\section*{Contaminant suppression by a dynamic gas lock}

\subsection*{The model and the result}

A resist outgasses into a chamber that is joined to the projection optics by a tube of length $L$. Argon enters the tube at the optics end and flows towards the resist, against the contaminant. Let $x$ run from the resist end, $x=0$, to the optics end, $x=L$. The argon velocity is then $-u$ along $x$, with $u>0$. The contaminant has number density $n(x)$ and diffusivity $D$ in argon. The flux $J$ is the number of contaminant molecules per unit area and time that pass towards the optics.

Two conditions close the model. At the resist end the density is held at $n_0$. At the optics end every arriving contaminant molecule is removed, so that $n(L)=0$. With still argon the steady profile is a straight line, and the leak is
\begin{equation}
J_0=\frac{D n_0}{L}.
\label{eq:still}
\end{equation}
The suppression factor $S=J/J_0$ compares the leak with flow to the leak without flow, at the same $n_0$. The claim is
\begin{equation}
S=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1},\qquad \mathrm{Pe}=\frac{uL}{D},
\label{eq:result}
\end{equation}
where $\mathrm{Pe}$ is the P\'eclet number. A small $S$ means a good lock.

\subsection*{Route 1: a flux balance in the continuum}

The flux has a diffusive part, given by Fick's law, and a part carried by the argon:
\begin{equation}
J=-D\frac{dn}{dx}-u\,n .
\label{eq:flux}
\end{equation}
In the steady state no molecules accumulate between two cross-sections, and none are made or lost in the tube. Hence $J$ has the same value at every $x$.

Divide equation (\ref{eq:flux}) by $-D$ and multiply it by $e^{ux/D}$. The terms in $n$ then combine into one derivative:
\begin{equation}
\frac{d}{dx}\left(n\,e^{ux/D}\right)
=e^{ux/D}\left(\frac{dn}{dx}+\frac{u}{D}\,n\right)
=-\frac{J}{D}\,e^{ux/D}.
\label{eq:factor}
\end{equation}
Integrate from $x=0$ to $x=L$. On the left stands the difference of the end values, which is $0-n_0$. On the right the constant $J$ comes out of the integral:
\begin{equation}
-n_0=-\frac{J}{D}\int_0^L e^{ux/D}\,dx
=-\frac{J}{u}\left(e^{uL/D}-1\right).
\label{eq:integrated}
\end{equation}
Solving for $J$ gives
\begin{equation}
J=\frac{u\,n_0}{e^{\mathrm{Pe}}-1}.
\label{eq:leak}
\end{equation}
Division by equation (\ref{eq:still}) turns the prefactor into $uL/D=\mathrm{Pe}$, which is equation (\ref{eq:result}).

Integrating equation (\ref{eq:factor}) from $x$ to $L$ instead gives the density profile:
\begin{equation}
\frac{n(x)}{n_0}=\frac{e^{\mathrm{Pe}(1-x/L)}-1}{e^{\mathrm{Pe}}-1}.
\label{eq:profile}
\end{equation}
It equals 1 at the resist end and 0 at the sink. Since $n(L)=0$, the carried part of the flux vanishes at the sink, and the whole leak crosses that plane by diffusion.

\subsection*{Route 2: counting molecules that win a random walk}

The second route uses no flux law and no differential equation. It follows single molecules and asks how many of those that enter the tube reach the optics.

\paragraph{Hop rates.} Divide the tube into $N$ steps of length $a=L/N$, with sites $k=0,1,\dots,N$ at $x=ka$. A molecule hops one site towards the optics at rate $w_+$ and one site towards the resist at rate $w_-$. Its mean displacement per unit time must be $-u$, and the variance of its displacement must grow at the rate $2D$:
\begin{equation}
a\,(w_+-w_-)=-u,\qquad a^2(w_++w_-)=2D .
\label{eq:moments}
\end{equation}
The solution is
\begin{equation}
w_+=\frac{D}{a^2}-\frac{u}{2a},\qquad w_-=\frac{D}{a^2}+\frac{u}{2a}.
\label{eq:rates}
\end{equation}
Both rates are positive when $N>\mathrm{Pe}/2$, which is taken from here on.

\paragraph{Chance of success.} Let $h_k$ be the probability that a molecule at site $k$ reaches site $N$ before it reaches site 0. Then $h_0=0$ and $h_N=1$. For a site in between, the next hop goes forward or backward in the ratio $w_+:w_-$, so
\begin{equation}
(w_++w_-)\,h_k=w_+h_{k+1}+w_-h_{k-1}.
\label{eq:firststep}
\end{equation}
With $r=w_-/w_+$ this becomes a rule for successive differences:
\begin{equation}
h_{k+1}-h_k=r\,(h_k-h_{k-1}),\qquad\text{hence}\qquad h_{k+1}-h_k=r^k h_1 .
\label{eq:differences}
\end{equation}
The differences from $k=0$ to $k=N-1$ add up to $h_N-h_0=1$. Their sum is a geometric series, and for $u>0$, where $r>1$,
\begin{equation}
h_1=\frac{r-1}{r^N-1}.
\label{eq:success}
\end{equation}

\paragraph{The leak.} Site 0 is held at $n_0a$ molecules per unit area. Molecules are therefore launched from site 0 to site 1 at the rate $w_+n_0a$ per unit area. Each launch ends either back at site 0, where the molecule rejoins the reservoir, or at the sink. In the steady state the arrival rate at the sink is the launch rate times $h_1$:
\begin{equation}
J_N=w_+n_0a\,\frac{r-1}{r^N-1}
=\frac{n_0a\,(w_--w_+)}{r^N-1}
=\frac{u\,n_0}{r^N-1}.
\label{eq:latticeleak}
\end{equation}
The last step uses the first condition in equation (\ref{eq:moments}). In still gas $r=1$, all differences in equation (\ref{eq:differences}) are equal, and $h_1=1/N$. The leak is then $(D/a^2)\,n_0a/N=Dn_0/L$, in agreement with equation (\ref{eq:still}) for every $N$. The suppression factor on the lattice is therefore
\begin{equation}
S_N=\frac{\mathrm{Pe}}{r^N-1},\qquad r=\frac{1+z}{1-z},\qquad z=\frac{\mathrm{Pe}}{2N}.
\label{eq:latticeS}
\end{equation}

\paragraph{Fine steps.} The logarithm of $r^N$ is
\begin{equation}
N\ln r=\mathrm{Pe}\,\frac{\ln(1+z)-\ln(1-z)}{2z}
=\mathrm{Pe}\left(1+\frac{z^2}{3}+\frac{z^4}{5}+\dots\right).
\label{eq:logr}
\end{equation}
As $N$ grows at fixed $\mathrm{Pe}$, $z$ tends to zero and $r^N$ tends to $e^{\mathrm{Pe}}$. Equation (\ref{eq:latticeS}) then becomes equation (\ref{eq:result}). All corrections in the bracket are positive, so $S_N$ approaches its limit from below.

\subsection*{What each route assumes}

\paragraph{Both routes.} The velocity $u$ and the diffusivity $D$ are uniform along and across the tube. The contaminant is dilute, so that it does not alter the argon flow and its molecules do not hinder one another. The walls neither hold nor release contaminant. The state is steady, the density at the resist end is $n_0$ with and without flow, and the far end is a perfect sink.

\paragraph{Route 1.} The density is a smooth function of $x$, and the flux obeys equation (\ref{eq:flux}) at each point. Conservation of molecules then makes $J$ constant. No statement about the path of a single molecule is needed.

\paragraph{Route 2.} Molecules move independently, and each hop is independent of the earlier ones. The mean and the variance of the displacement fix the two rates, and the step length tends to zero at the end. Fick's law is not a premise.

\paragraph{The fixed density.} This shared premise can be tested with a balance for the resist chamber. Let the resist emit $G$ molecules per unit time and per unit area of tube cross-section into a well-mixed chamber. Let a pump remove $s\,n_0$ in the same units, where $s$ is a pumping speed per unit tube area. With $\kappa=D/L$ the leak is $J=\kappa S n_0$, and the balance $G=s\,n_0+\kappa S n_0$ gives
\begin{equation}
J=\frac{G\,\kappa S}{s+\kappa S}.
\label{eq:balance}
\end{equation}
Still gas has $S=1$. At equal $G$ and $s$ the leak is thus reduced by
\begin{equation}
\frac{J}{J_{\text{still}}}=S\,\frac{s+\kappa}{s+\kappa S}.
\label{eq:pumped}
\end{equation}
For $s\gg\kappa$ this tends to $S$. For $s=0$ it equals 1: without a pump, all that the resist emits must reach the sink in the steady state, whatever the purge. The lock needs a pump on the resist side to carry away what the argon holds back.

\subsection*{Numbers for a model argon purge}

Take a tube of length 10 cm with argon at 5 Pa and 300 K. The contaminant is a model species with an assumed diffusivity of 0.1 m$^2$/s in this argon and an assumed partial pressure of 10⁻⁵ Pa at the resist end. The ratio of contaminant to argon pressure is 2.00 × 10⁻⁶, in keeping with the dilute premise. The ideal gas law gives $n_0=$ 2.41 × 10¹⁵ m$^{-3}$, and equation (\ref{eq:still}) gives a still-gas leak of 2.41 × 10¹⁵ m$^{-2}$ s$^{-1}$. The table follows from equations (\ref{eq:result}) and (\ref{eq:leak}).

\begin{center}
\begin{tabular}{cccc}
\hline
$u$ (m/s) & $\mathrm{Pe}$ & $S$ & $J$ (m$^{-2}$ s$^{-1}$)\\
\hline
2 & 2 & 0.313 & 7.56 × 10¹⁴\\
5 & 5 & 0.0339 & 8.19 × 10¹³\\
10 & 10 & 4.54 × 10⁻⁴ & 1.10 × 10¹²\\
15 & 15 & 4.59 × 10⁻⁶ & 1.11 × 10¹⁰\\
\hline
\end{tabular}
\end{center}

At 10 m/s the lattice of route 2 gives $S_N=$ 3.656 × 10⁻⁴ for $N=$ 20 and 4.531 × 10⁻⁴ for $N=$ 200, against the limit 4.540 × 10⁻⁴.

The lattice curves lie below the continuum limit, and the gap widens as the argon flows faster. The figure shows $S$ and $S_N$ against $u$ for $N=$ 20 and $N=$ 10, with $L=$ 10 cm and $D=$ 0.1 m$^2$/s held fixed. The finer lattice stays closer to the limit, which itself falls by several powers of ten over the plotted range.

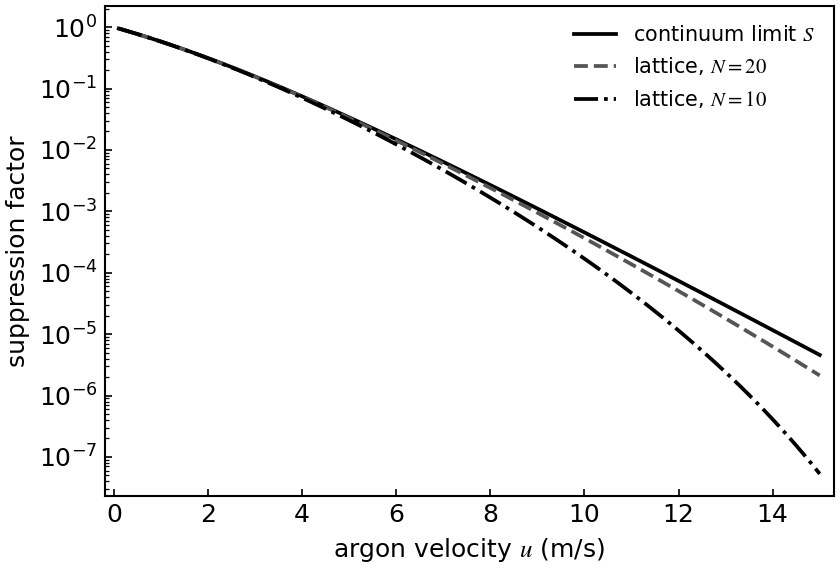

\paragraph{Doubling the flow.} Since $e^{2\mathrm{Pe}}-1=(e^{\mathrm{Pe}}-1)(e^{\mathrm{Pe}}+1)$, a doubled velocity changes the factor to
\begin{equation}
S(2\,\mathrm{Pe})=\frac{2}{e^{\mathrm{Pe}}+1}\,S(\mathrm{Pe}).
\label{eq:double}
\end{equation}
Going from 5 to 10 m/s multiplies the leak by 0.0134.

\paragraph{Choosing the velocity.} Equation (\ref{eq:integrated}) can be read as $1/S=\int_0^1 e^{\mathrm{Pe}\,\xi}\,d\xi$ with $\xi=x/L$. The integral grows with $\mathrm{Pe}$, so a target for $S$ below 1 fixes one velocity. For a target of 10⁻⁵, a numerical solution of equation (\ref{eq:result}) gives $\mathrm{Pe}=$ 14.2 and $u=$ 14.2 m/s.

\paragraph{Checking the pump.} With an assumed pumping speed per unit tube area of 20 m/s, equation (\ref{eq:pumped}) at 10 m/s gives a reduction to 4.77 × 10⁻⁴. This is 1.05 times the value of $S$ at fixed density.

\paragraph{Changing the pressure.} Let $c$ be the argon number density. For a dilute gas at fixed temperature, Chapman--Enskog theory makes $cD$ independent of $c$ for a trace contaminant. Writing
\begin{equation}
\mathrm{Pe}=\frac{(uc)\,L}{cD}
\label{eq:throughput}
\end{equation}
shows that the argon flux $uc$, together with $L$, sets the suppression. At 10 m/s this flux is 1.21 × 10²² m$^{-2}$ s$^{-1}$. If the pressure is halved at the same argon flux and temperature, $u$ and $D$ both double, and $S$ stays the same.